\section{Spreading width at a gallium droplet edge}

A gallium droplet on a nitride surface under ammonia releases adatoms at its edge. Each adatom wanders until reactive nitrogen binds it, and the bound gallium forms a ring or a disc of GaN. Let $x$ be the distance from the edge at which an adatom is bound, and define the spreading width by
\begin{equation}
\Delta R=\sqrt{\tfrac12\langle x^2\rangle}.
\label{eq:def}
\end{equation}
The result to be shown is
\begin{equation}
\Delta R=\sqrt{\frac{D N_s}{J_5}} ,
\label{eq:main}
\end{equation}
where $D$ is the surface diffusion coefficient of the metal, $N_s$ the number of surface sites per area, and $J_5$ the flux of reactive nitrogen atoms. A single adatom with three possible next events is enough to derive it.

\section{The model}

The premises are these.
\begin{itemize}
\item The droplet edge is straight. Sites lie at $x=ma$ with $m=0,1,2,\dots$, and the adatom starts at $m=0$.
\item The adatom hops with rate $\Gamma$ in each of the two directions normal to the edge. The convention $D=\Gamma a^2$ then gives $\langle x^2\rangle=2Dt$ for free motion during a time $t$.
\item The edge acts as a mirror: at $m=0$ both hops lead to $m=1$. The distance from the edge is therefore $|m|$ of a free walk on the full line, and $x^2$ can be averaged over that free walk.
\item Adatoms are dilute and do not desorb. Nitrogen that lands on a site without an adatom leaves again. Nitrogen that lands on an adatom binds it permanently, and the surface then offers the same sites as before.
\end{itemize}
One site has the area $1/N_s$, so reactive nitrogen reaches it at the rate
\begin{equation}
\nu=\frac{J_5}{N_s}.
\label{eq:nu}
\end{equation}
This is the capture rate of an adatom, whichever site it occupies. Its mean lifetime is $1/\nu=N_s/J_5$.

\section{Solution from the next event}

The next event is a hop to the left, a hop to the right, or capture. A hop comes first with probability $2\Gamma/(2\Gamma+\nu)$. Let $S=\langle x^2\rangle$ be the mean square displacement between release and capture. It is finite, because the number of hops before capture has a geometric distribution.

After a first hop by $\pm a$ the adatom is in the same situation as at the start. Its remaining displacement $x'$ has mean zero by symmetry and mean square $S$, so $\langle(\pm a+x')^2\rangle=a^2+S$. Capture as the first event contributes zero. Hence
\begin{equation}
S=\frac{2\Gamma}{2\Gamma+\nu}\,(a^2+S).
\label{eq:closure}
\end{equation}
Multiplying by $2\Gamma+\nu$ and cancelling $2\Gamma S$ leaves $\nu S=2\Gamma a^2$, or
\begin{equation}
\langle x^2\rangle=\frac{2\Gamma a^2}{\nu}=\frac{2DN_s}{J_5}.
\label{eq:S}
\end{equation}
Inserting this in definition (\ref{eq:def}) gives equation (\ref{eq:main}). No assumption about the ratio $\Gamma/\nu$ was needed, so the result holds in this model even when the adatom makes few hops.

\section{Where the metal stops}

The full profile follows from the mean time $t_m$ that the free walk spends at site $m$. Arrivals and departures balance:
\begin{equation}
(2\Gamma+\nu)\,t_m=\Gamma\,(t_{m-1}+t_{m+1})+\delta_{m0}.
\end{equation}
The decaying solution is $t_m=t_0\,q^{|m|}$, with $0<q<1$ and
\begin{equation}
\frac{(1-q)^2}{q}=\frac{\nu}{\Gamma}.
\label{eq:q}
\end{equation}
The probability of capture at $m$ is $P_m=\nu t_m$. Normalisation gives
\begin{equation}
P_m=\frac{1-q}{1+q}\,q^{|m|},\qquad
\sum_{m=-\infty}^{\infty}m^2P_m=\frac{2q}{(1-q)^2}=\frac{2\Gamma}{\nu},
\label{eq:P}
\end{equation}
which agrees with equation (\ref{eq:S}).

Take $\Gamma=2\nu$ as a case for hand calculation. Equation (\ref{eq:q}) becomes $q+1/q=5/2$, so $q=1/2$. Adding the probabilities for $m$ and $-m$ gives the capture probability at each distance from the edge:
\begin{center}
\begin{tabular}{lccccc}
Distance $x/a$ & 0 & 1 & 2 & 3 & 4\\
\hline
Capture probability & 1/3 & 1/3 & 1/6 & 1/12 & 1/24
\end{tabular}
\end{center}
The complete series gives $\langle x^2\rangle=4a^2$ and $\Delta R=\sqrt2\,a$. Equation (\ref{eq:main}) gives the same value, since $DN_s/J_5=\Gamma a^2/\nu=2a^2$.

\section{Comparison with the general statement}

\subsection{Continuous diffusion}

For steady release, the adatom density $n(x)$ outside the edge obeys
\begin{equation}
D\,\frac{d^2n}{dx^2}=\frac{J_5}{N_s}\,n .
\end{equation}
The solution that vanishes far from the edge is $n(0)\,e^{-x/\lambda}$ with $\lambda=\sqrt{DN_s/J_5}$. The normalised deposit is $e^{-x/\lambda}/\lambda$, and its mean square distance is
\begin{equation}
\int_0^\infty x^2\,\frac{e^{-x/\lambda}}{\lambda}\,dx=2\lambda^2 .
\end{equation}
Thus $\Delta R=\lambda$: in the continuum the spreading width is also the decay length of the deposit.

On the lattice these two lengths differ. Writing $q=e^{-a/L}$ in equation (\ref{eq:q}) gives $2\sinh(a/2L)=a/\Delta R$, so the lattice decay length is
\begin{equation}
L=\frac{a}{2\,\mathrm{arsinh}(a/2\Delta R)} .
\label{eq:L}
\end{equation}
Because $\mathrm{arsinh}\,y<y$ for $y>0$, $L$ exceeds $\Delta R$. The two become equal in the limit $a/\Delta R\to0$. For $\Gamma=2\nu$ the excess is 2.01 percent.

\subsection{A fixed filling time}

The width can also be read as the distance covered while the flux delivers $N_s$ atoms per area. Every adatom then moves for the same time $N_s/J_5$, and $\langle x^2\rangle=2Dt$ gives $2DN_s/J_5$ again. More generally, if the lifetime is independent of the path, then $\langle x^2\rangle=2D\langle t\rangle$. The mean lifetime fixes $\Delta R$, while the spread of lifetimes changes the shape of the profile.

\subsection{From ring to disc}

Now let the droplet be a point source on a square lattice, with hop rate $\Gamma$ in each of four directions. Hops along $y$ leave $x$ unchanged, and the mean square displacement $S_x$ along $x$ obeys
\begin{equation}
(4\Gamma+\nu)\,S_x=2\Gamma\,(a^2+S_x)+2\Gamma S_x .
\end{equation}
Again $S_x=2\Gamma a^2/\nu$. The $y$ direction contributes equally, so $\langle r^2\rangle=4DN_s/J_5$. The root-mean-square radius of the disc is therefore $2\Delta R$. The same cancellation shows that hops parallel to a straight edge do not alter the ring width.

\section{Numbers for a model surface}

Take a square array of sites with an assumed spacing $a=$ 0.3 nm, so that $N_s=1/a^2=$ 1.11 × 10¹⁵ cm$^{-2}$. The hop rate is
\begin{equation}
\Gamma=f_0\,e^{-E_D/k_BT},
\label{eq:hop}
\end{equation}
with an assumed attempt rate $f_0=$ 10¹³ s$^{-1}$ and an assumed barrier $E_D=$ 1.5 eV. The reactive nitrogen flux is set to $J_5=$ 10¹⁵ cm$^{-2}$\,s$^{-1}$. The widths below belong to this model surface.

The mean lifetime is $N_s/J_5=$ 1.11 s. At fixed $J_5$ the model gives:
\begin{center}
\begin{tabular}{ccc}
$T$ (K) & $D$ (cm$^2$/s) & $\Delta R$ (nm)\\
\hline
850 & 1.15 × 10⁻¹¹ & 35.7\\
900 & 3.59 × 10⁻¹¹ & 63.1\\
950 & 9.92 × 10⁻¹¹ & 105
\end{tabular}
\end{center}
At 900 K an adatom makes on average $2\Gamma/\nu=$ 8.85 × 10⁴ hops normal to the edge before capture. The relative excess $L/\Delta R-1$ from equation (\ref{eq:L}) is then 9.4 × 10⁻⁷.

\section{Reading the barrier from an Arrhenius plot}

With $a$, $f_0$, $N_s$ and $J_5$ independent of temperature, equations (\ref{eq:main}) and (\ref{eq:hop}) give
\begin{equation}
\ln\frac{\Delta R}{a}=\frac12\ln\frac{f_0N_s}{J_5}-\frac{E_D}{2k_B}\,\frac1T .
\label{eq:arr}
\end{equation}
A plot against $1/T$ is a straight line of slope $-E_D/(2k_B)$. The factor 1/2 comes from the square root in equation (\ref{eq:main}). The first and last rows of the table give a slope of −8700 K. Multiplying by $-2k_B$ returns 1.50 eV, the barrier that was put in.

\subsection{Fixed ammonia supply}

The quantity held fixed in equation (\ref{eq:arr}) is the reactive flux. Suppose instead that the ammonia supply is fixed and the surface turns it into reactive nitrogen with an activation energy $E_s$, so that $J_5\propto e^{-E_s/k_BT}$. Then
\begin{equation}
\Delta R\propto\exp\!\left(-\frac{E_D-E_s}{2k_BT}\right),
\label{eq:app}
\end{equation}
and the slope becomes $-(E_D-E_s)/(2k_B)$. For $E_s>E_D$ the structure narrows on heating.

Let $E_s$ have the assumed value 0.4 eV, and let $J_5$ keep its earlier value at 900 K. The width is then 41.6 nm at 850 K and 91.7 nm at 950 K. Treating these widths as data at fixed $J_5$ would give an apparent barrier of 1.10 eV, which is too low by $E_s$.

The line for fixed ammonia supply is less steep than the line for fixed reactive flux, and the two cross at 900 K, where the fluxes are equal. Plotted is $\Delta R$ on a logarithmic scale against inverse temperature for the model surface, with $a=$ 0.3 nm, $f_0=$ 10¹³ s$^{-1}$, $E_D=$ 1.5 eV and $E_s=$ 0.4 eV; the reactive flux at the crossing is 10¹⁵ cm$^{-2}$\,s$^{-1}$.

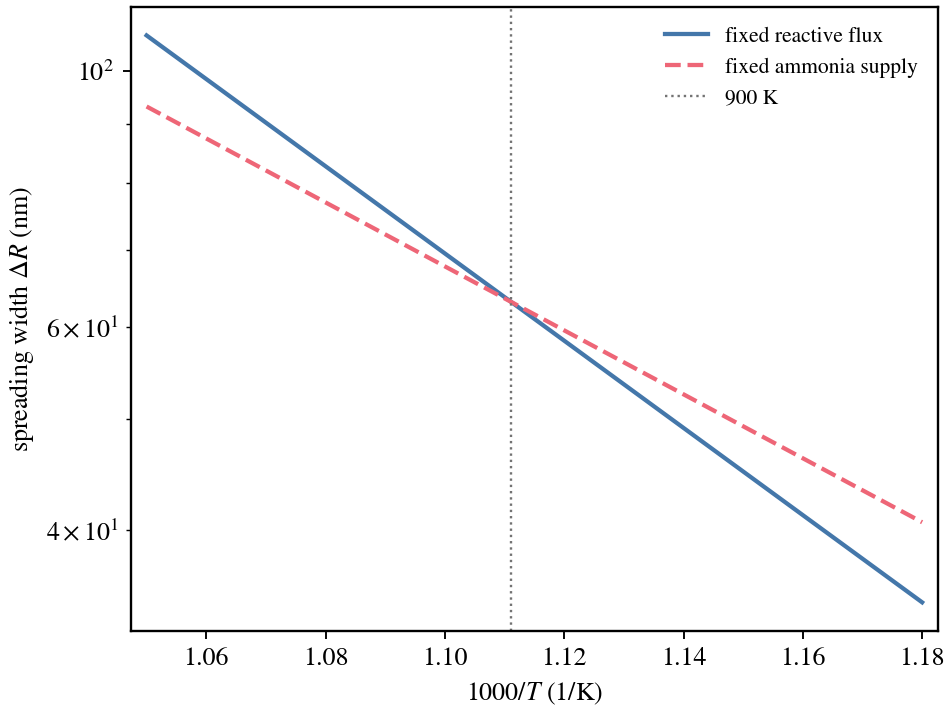

If $J_5(T)$ is known, the barrier can be recovered from
\begin{equation}
\ln\!\left(\frac{\Delta R}{a}\sqrt{\frac{J_5(T)}{J_{\rm ref}}}\right)
=\frac12\ln\frac{f_0N_s}{J_{\rm ref}}-\frac{E_D}{2k_BT},
\end{equation}
where $J_{\rm ref}$ is any constant reference flux. The slope of this corrected plot is $-E_D/(2k_B)$ again.

\section{Two calculations for practice}

\textbf{Flux for a target width.} What reactive flux gives $\Delta R=$ 30 nm on the model surface at 900 K? Solving equation (\ref{eq:main}) for the flux gives
\begin{equation}
J_5=\frac{DN_s}{\Delta R^2},
\end{equation}
which is 4.43 × 10¹⁵ cm$^{-2}$\,s$^{-1}$. Halving the width at fixed temperature takes four times the flux.

\textbf{Barrier from two widths.} Two made-up readings at equal $J_5$ are $\Delta R_1=$ 40 nm at $T_1=$ 850 K and $\Delta R_2=$ 110 nm at $T_2=$ 950 K. Subtracting equation (\ref{eq:arr}) at the two temperatures gives
\begin{equation}
E_D=\frac{2k_B\ln(\Delta R_2/\Delta R_1)}{1/T_1-1/T_2},
\end{equation}
so the readings correspond to a barrier of 1.41 eV. Leaving out the factor 2 would give half this value.